\section*{Solution key: the exponential midpoint rule for the Kohn--Sham equations}

\textbf{Conventions.} The Kohn--Sham Hamiltonian divided by $\hbar$ is written $h(t)$, so that $i\,\dot\psi=h(t)\psi$. In a finite basis, $h$ is a Hermitian matrix and is taken to be a smooth function of time. A step has length $\tau$ and midpoint $t_m$. Symbols $h$, $h'$, $h''$ without an argument denote the matrix and its time derivatives at $t_m$. The norm $\|\cdot\|$ is the Euclidean norm for orbitals and the operator norm for matrices. The exact propagator over the step is $U=e^{\Omega(\tau)}$, and the exponential midpoint rule replaces it by $E=e^{-i\tau h}$.

\subsection*{Problem 1 (3 points)}
The Magnus expansion $\Omega=\Omega_1+\Omega_2+\dots$ converges if $\int\|h\|\,dt<\pi$ over the step, which holds for sufficiently small $\tau$. Its first term is $\Omega_1=-i\int h\,dt$. Evaluate it through order $\tau^3$.

\textbf{Solution.} Put $t=t_m+s$ with $-\tau/2\le s\le\tau/2$ and expand:
\begin{equation}
h(t_m+s)=h+s\,h'+\tfrac12 s^2h''+\tfrac16 s^3h'''+O(s^4).
\end{equation}
Odd powers of $s$ integrate to zero over the symmetric interval. The quadratic term gives $\tfrac12\cdot\tfrac{\tau^3}{12}h''$. Hence
\begin{equation}
\Omega_1=-i\tau h-\frac{i\tau^3}{24}h''+O(\tau^5).
\end{equation}

\subsection*{Problem 2 (5 points)}
The second Magnus term is
\begin{equation}
\Omega_2=-\frac12\int_{-\tau/2}^{\tau/2}\!ds_1\int_{-\tau/2}^{s_1}\!ds_2\,[h(t_m+s_1),h(t_m+s_2)].
\end{equation}
Find its leading part, and show that the complete exponent has no term of order $\tau^4$.

\textbf{Solution.} Insert the expansion of Problem 1 to first order. The commutator becomes
\begin{equation}
s_2[h,h']+s_1[h',h]+O(\tau^2)=(s_2-s_1)[h,h']+O(\tau^2).
\end{equation}
The double integral of $s_2-s_1$ over the triangle is $-\tau^3/6$, and the triangle has area $\tau^2/2$. Therefore
\begin{equation}
\Omega_2=\frac{\tau^3}{12}[h,h']+O(\tau^4).
\end{equation}
The Magnus term of order $k\ge3$ is a $k$-fold integral of nested commutators. These vanish when all times coincide, so differences of $h$ supply at least one further factor $\tau$. Such a term is $O(\tau^{k+1})$, and all terms with $k\ge3$ together are $O(\tau^4)$.

Now reverse the sign of $\tau$ at fixed $t_m$. This exchanges the end points of the step and turns $U$ into $U^{-1}$. For small $\tau$ the logarithm near the identity is unique, so $\Omega(-\tau)=-\Omega(\tau)$. An odd function has no fourth-order term, and the exponent is
\begin{equation}
\Omega=-i\tau h-\frac{i\tau^3}{24}h''+\frac{\tau^3}{12}[h,h']+O(\tau^5).
\label{eq:exponent}
\end{equation}

\subsection*{Problem 3 (3 points)}
Find the leading error $U-E$ of one midpoint step.

\textbf{Solution.} Write $A=-i\tau h$ and $\Omega=A+B$, where $B=O(\tau^3)$ by \eqref{eq:exponent}. In the power series of $e^{A+B}-e^{A}$ the linear term is $B$. Every other term contains at least one factor $B$ and one further factor $A$ or $B$, so it is $O(\tau^4)$. Thus
\begin{equation}
U-E=\tau^3D+O(\tau^4),\qquad D=-\frac{i}{24}h''+\frac1{12}[h,h'].
\label{eq:D}
\end{equation}
The local error is of third order. It has one part from the curvature of $h(t)$ and one from the failure of $h$ to commute with its own derivative.

\subsection*{Problem 4 (3 points)}
Let $h(t)$ be a given function on $0\le t\le T$, and let $N=T/\tau$ steps start from the exact orbital. Bound the final error.

\textbf{Solution.} By \eqref{eq:D} and smoothness there is a constant $C$ such that $\|U-E\|\le C\tau^3$ for every step, provided $\tau$ is below some $\tau_0$. Let $e_n=\|\psi(t_n)-\psi_n\|$, with $\psi_n$ the computed orbital. Split the new error as
\begin{equation}
U\psi(t_n)-E\psi_n=(U-E)\psi(t_n)+E\bigl(\psi(t_n)-\psi_n\bigr).
\end{equation}
Since $E$ is unitary, $e_{n+1}\le e_n+C\tau^3$. Summation from $e_0=0$ gives
\begin{equation}
e_N\le NC\tau^3=CT\tau^2 .
\end{equation}
The rule is globally of second order.

\subsection*{Problem 5 (8 points)}
In the Kohn--Sham equations $h$ depends on the orbital through the density, $h=h[\psi,t]$. Assume that this dependence is smooth and that $\|h[\phi,t]-h[\chi,t]\|\le L\|\phi-\chi\|$ for normalised orbitals. The midpoint matrix is predicted by a half step with the initial matrix:
\begin{equation}
\phi=e^{-i\tau h[\psi_n,t_n]/2}\psi_n,\qquad
\tilde h=h[\phi,t_n+\tfrac{\tau}{2}],\qquad
\psi_{n+1}=e^{-i\tau\tilde h}\psi_n .
\end{equation}
(a) Find the order of the prediction error. (b) Find its effect on one step. (c) Show that second order survives.

\textbf{Solution.} (a) Along the exact orbit, $h(t)=h[\psi(t),t]$ is a function of time, and Problems 1 to 3 apply to it with total time derivatives. Start from $\psi_n=\psi(t_n)$. The exact exponent for the half step is $-i\bigl(\tfrac{\tau}{2}h+\tfrac{\tau^2}{8}h'\bigr)+O(\tau^3)$, with $h$ and $h'$ taken at $t_n$. The predictor omits the second term, so
\begin{equation}
\phi-\psi(t_n+\tfrac{\tau}{2})=\frac{i\tau^2}{8}h'\psi(t_n)+O(\tau^3).
\label{eq:pred}
\end{equation}
By smoothness, $\tilde h=h+\tau^2Q+O(\tau^3)$ with a Hermitian matrix $Q$. The midpoint matrix is predicted with an error of order $\tau^2$.

(b) The computed exponent is $-i\tau h-i\tau^3Q+O(\tau^4)$. Subtracting it from \eqref{eq:exponent} and repeating the argument of Problem 3 gives
\begin{equation}
\psi(t_{n+1})-\psi_{n+1}=\tau^3(D+iQ)\psi(t_n)+O(\tau^4).
\label{eq:DQ}
\end{equation}
The prediction changes the coefficient of the local error and leaves its order at three. Let $C'\tau^3$ bound this error for all steps.

(c) For Hermitian $A$ and $B$, Duhamel's formula reads
\begin{equation}
e^{-i\tau A}-e^{-i\tau B}=-i\int_0^\tau e^{-i(\tau-s)A}(A-B)e^{-isB}ds ,
\end{equation}
so the norm of the difference is at most $\tau\|A-B\|$. Apply one numerical step to two normalised orbitals at distance $d$. The predicted orbitals differ by at most $(1+\tau L/2)d$, the predicted matrices by at most $L(1+\tau L/2)d$, and the results by at most $(1+M\tau)d$, where $M=L(1+\tau_0L/2)$ and $\tau\le\tau_0$. Hence
\begin{equation}
e_{n+1}\le(1+M\tau)e_n+C'\tau^3 .
\end{equation}
Summing the geometric series from $e_0=0$ and using $(1+M\tau)^N\le e^{MT}$ yields
\begin{equation}
e_N\le C'\tau^2\,\frac{e^{MT}-1}{M}.
\end{equation}
The self-consistent scheme is globally of second order.

\subsection*{Problem 6 (6 points)}
A model doped semiconductor quantum well has two subbands, separated by $\hbar\omega_0$, and all electrons share one Kohn--Sham orbital in the confinement direction. The Pauli matrices act on the pair (upper, lower). A field couples as $\Omega_{\rm d}\cos(\omega t)\,\sigma_x$, and the density-dependent potential as $\kappa\langle\sigma_x\rangle\sigma_x$ with $\kappa>0$. The model keeps the co-rotating part of both:
\begin{equation}
h=\frac{\omega_0}{2}\sigma_z+\frac{\Omega_{\rm d}}{2}u+\frac{\kappa}{2}\bigl(\langle\sigma_x\rangle\sigma_x+\langle\sigma_y\rangle\sigma_y\bigr),\quad
u=\cos(\omega t)\sigma_x+\sin(\omega t)\sigma_y .
\end{equation}
Find an orbital that follows the field at constant subband populations, for $\delta=\omega_0-\omega>0$.

\textbf{Solution.} Try $\psi(t)=e^{-i\omega t\sigma_z/2}e^{-i\lambda t}\chi$ with $\langle\sigma_x\rangle=s$ and $\langle\sigma_y\rangle=0$ in $\chi$. At time $t$ the density term is then $\tfrac12\kappa s\,u$, and
\begin{equation}
h=\frac{\omega_0}{2}\sigma_z+\frac G2u,\qquad G=\Omega_{\rm d}+\kappa s .
\end{equation}
Since $u=e^{-i\omega t\sigma_z/2}\sigma_xe^{i\omega t\sigma_z/2}$, the equation of motion reduces to
\begin{equation}
h_R\chi=\lambda\chi,\qquad h_R=\tfrac12(\delta\sigma_z+G\sigma_x).
\end{equation}
Take $G>0$ and the lower eigenvalue $\lambda=-R/2$, with $R=\sqrt{\delta^2+G^2}$. Its eigenvector has
\begin{equation}
s=-\frac GR,\qquad c=\langle\sigma_z\rangle=-\frac{\delta}{R}.
\end{equation}
Self-consistency fixes the field that sustains a chosen $G$: $\Omega_{\rm d}=G+\kappa G/R$. This orbital solves the nonlinear equation, so it can serve as the reference for the numerical step.

\subsection*{Problem 7 (6 points)}
Evaluate $D$ and $D+iQ$ for this orbit.

\textbf{Solution.} Let $v=-\sin(\omega t)\sigma_x+\cos(\omega t)\sigma_y$. Then $h'=\tfrac12G\omega v$ and $h''=-\tfrac12G\omega^2u$. From $[\sigma_z,v]=-2iu$ and $[u,v]=2i\sigma_z$,
\begin{equation}
[h,h']=\frac{iG\omega}{2}(G\sigma_z-\omega_0u).
\end{equation}
Equation \eqref{eq:D} becomes
\begin{equation}
D=\frac{iG\omega}{48}\bigl[(\omega-2\omega_0)u+2G\sigma_z\bigr],\quad
\|D\|=\frac{G\omega}{48}\sqrt{(\omega-2\omega_0)^2+4G^2}.
\end{equation}
In the coefficient of $u$, the curvature contributes $\omega$ and the commutator $-2\omega_0$. At resonance the commutator part is twice as large as the curvature part and has the opposite sign.

For the prediction, \eqref{eq:pred} changes an expectation value by $\tfrac{i\tau^2}{8}\langle[\,\cdot\,,h']\rangle$. This is $-\tau^2G\omega c/8$ for $u$ and zero for $v$. The density term equals $\tfrac{\kappa}{2}(\langle u\rangle u+\langle v\rangle v)$, so $Q=-\kappa G\omega c\,u/16$ and
\begin{equation}
D+iQ=\frac{iG\omega}{48}\bigl[(\omega-2\omega_0-3\kappa c)u+2G\sigma_z\bigr].
\label{eq:final}
\end{equation}
The premise of Problem 5 holds here. For orbitals at distance $d$ each expectation value differs by at most $2d$, and $\|a\sigma_x+b\sigma_y\|=\sqrt{a^2+b^2}$ for real $a,b$, so $L=\sqrt2\,\kappa$ suffices.

\subsection*{Problem 8 (8 points)}
Use the assumed model energies $\hbar\omega_0=$ 100 meV, $\hbar\omega=$ 97 meV, $\hbar G=$ 4 meV and $\hbar\kappa=$ 5 meV. (a) Compare one-step errors for $\tau=$ 1 fs and half that step. (b) With $h(t)$ given along the orbit, find the error after 256 fs. (c) For the same given $h(t)$, find the shift of the frequency $R$ caused by the rule.

\textbf{Solution.} (a) The field needed is $\hbar\Omega_{\rm d}=$ 8.00 meV, and the orbital has $s=$ −0.800 and $c=$ −0.600. The leading error for given $h(t)$ is $\tau^3\|D\|$. For the predicted midpoint it is $\tau^3\|D+iQ\|$. The table lists the errors obtained by carrying out the steps, as norms of orbital differences in units of $10^{-6}$.

\begin{center}
\begin{tabular}{lcc}
 & $\tau=$ 1 fs & $\tau=$ 0.5 fs\\ \hline
one step, $h(t)$ given & 2.93 & 0.366\\
one step, midpoint predicted & 2.67 & 0.334\\
full time, $h(t)$ given & 703 & 176
\end{tabular}
\end{center}

Halving $\tau$ divides the one-step error by 8.00 for given $h(t)$ and by 8.00 for the predicted midpoint. Both agree with third order, for which the factor is 8. Here $c<0$, so the prediction term in \eqref{eq:final} opposes $\omega-2\omega_0$ and the predicted midpoint gives the smaller one-step error.

(b) Let $Z=e^{-i\omega\tau\sigma_z/4}$ and $E_0=e^{-i\tau(\omega_0\sigma_z+G\sigma_x)/2}$. A step with midpoint $(n+\tfrac12)\tau$ is $Z^{2n+1}E_0Z^{-(2n+1)}$. In the product of $N$ steps the inner factors combine, which gives
\begin{equation}
Z^{2N}\bigl(Z^{-1}E_0Z^{-1}\bigr)^N,\qquad\text{against the exact}\quad Z^{2N}e^{-iN\tau h_R}.
\end{equation}
The last row of the table follows from these products. Halving $\tau$ at fixed time divides the error by 4.00, in agreement with second order, for which the factor is 4. The bound of Problem 4, with the one-step error for $\tau=$ 1 fs added over 256 steps, is 749 in the units of the table, and the computed error lies below it.

(c) The exact step in the rotating frame is $e^{-i\tau h_R}$. By \eqref{eq:D} the computed one is smaller by $\tau^3D$ to leading order, with $u=\sigma_x$ in $D$. Reversal of $\tau$ inverts the computed step, so its exponent is odd in $\tau$ and equals $-i\tau(h_R-i\tau^2D)+O(\tau^5)$. The rule therefore replaces the parameters of $h_R$ by
\begin{equation}
\tilde G=G-\frac{\tau^2G\omega(2\omega_0-\omega)}{24},\qquad
\tilde\delta=\delta+\frac{\tau^2G^2\omega}{12},
\end{equation}
up to $O(\tau^4)$. Expanding $\tilde R=\sqrt{\tilde\delta^2+\tilde G^2}$ and using $2\omega_0-\omega-2\delta=\omega$,
\begin{equation}
\tilde R-R=-\frac{\tau^2\omega^2G^2}{24R}+O(\tau^4).
\end{equation}
The difference of the two eigenvalues of $h_R$ is $R$, so to leading order the computed relative phase of the two eigenvectors advances too slowly. For $\tau=$ 1 fs the leading relative shift has magnitude 0.058 percent, and half the step reduces it by a factor of 4.

The propagation time $t$ is varied in the plot, which compares the error for given $h(t)$ with the sum of the one-step errors and with the part $|\tilde R-R|\,t/2$ due to the frequency shift, at fixed $\tau=$ 1 fs, $\hbar\omega_0=$ 100 meV, $\hbar\omega=$ 97 meV and $\hbar G=$ 4 meV. The error first follows the bound and then falls below it. After one period $2\pi/R=$ 827 fs it meets the line of the frequency shift.

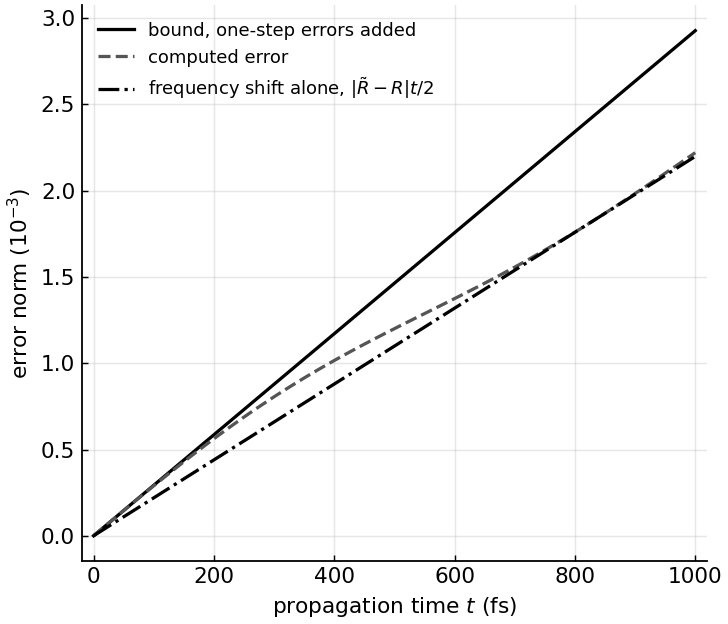

